## The range of the first-order energy

Three electrons, two spin-up and one spin-down, move on a Hubbard ring of three sites with site energies of −0.68, −0.63 and 0.38 eV and a hopping amplitude of 1.63 eV. Two electrons on the same site cost a repulsion $U$. Let $E(U)$ be the ground-state energy of the whole ring and $d(U)$ the double occupancy per site. Since $U$ multiplies the number of doubly occupied sites, the Hellmann–Feynman theorem gives $E'(U)=3\,d(U)$. The simplest estimate of the energy,

$$E(U)\approx E(0)+U\,E'(0),$$

therefore keeps the double occupancy frozen at its value without repulsion. Exact diagonalisation of this small model shows how long that is good enough.

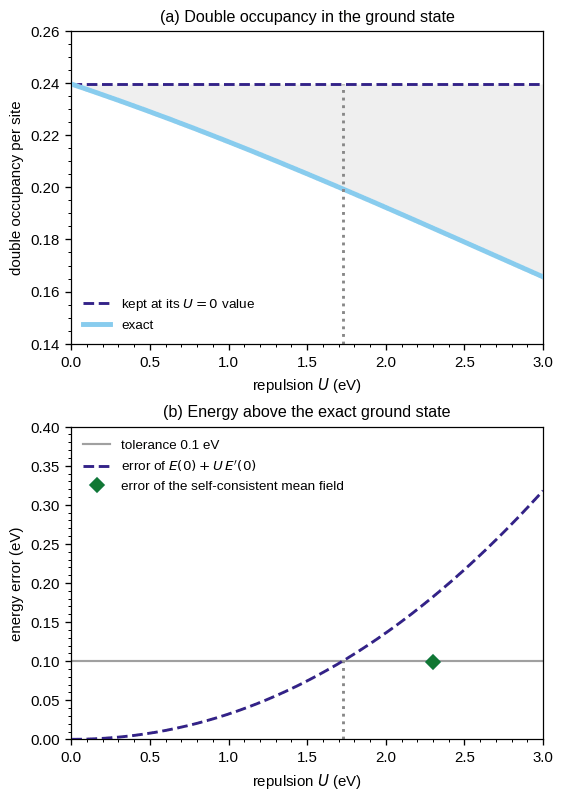

In panel (a), the electrons avoid each other more as $U$ grows, and the solid curve falls away from the dashed line. The energy error is the accumulated difference:

$$\Delta E(U)=3\int_0^U\left[d(0)-d(U')\right]\mathrm{d}U'.$$

It is three times the grey area between zero and the chosen $U$. Up to the dotted line this area is nearly a triangle. Read its height there, take half of base times height, and multiply by three: the result is about 0.10 eV, the tolerance marked in panel (b).

For that tolerance on the total energy, the formula serves from $U=0$ to about 1.7 eV, roughly the hopping amplitude.

The triangle also shows how the range depends on the accuracy required. Its base and height both grow almost in proportion to $U$, so the error grows nearly as $U^2$. A tolerance four times stricter only halves the range, as the dashed curve in panel (b) confirms.

Beyond the dotted line, compare the green diamond with the dashed curve directly above it. The self-consistent mean field also uses a single determinant, but lets its orbitals adjust to the repulsion. At this one value of $U$, that freedom removes nearly half of the first-order error.

Timing: the calculation behind this took 0.21 s of wall time on one thread of Intel Xeon at 2.6 GHz. The host was shared with other jobs, which can slow a run.
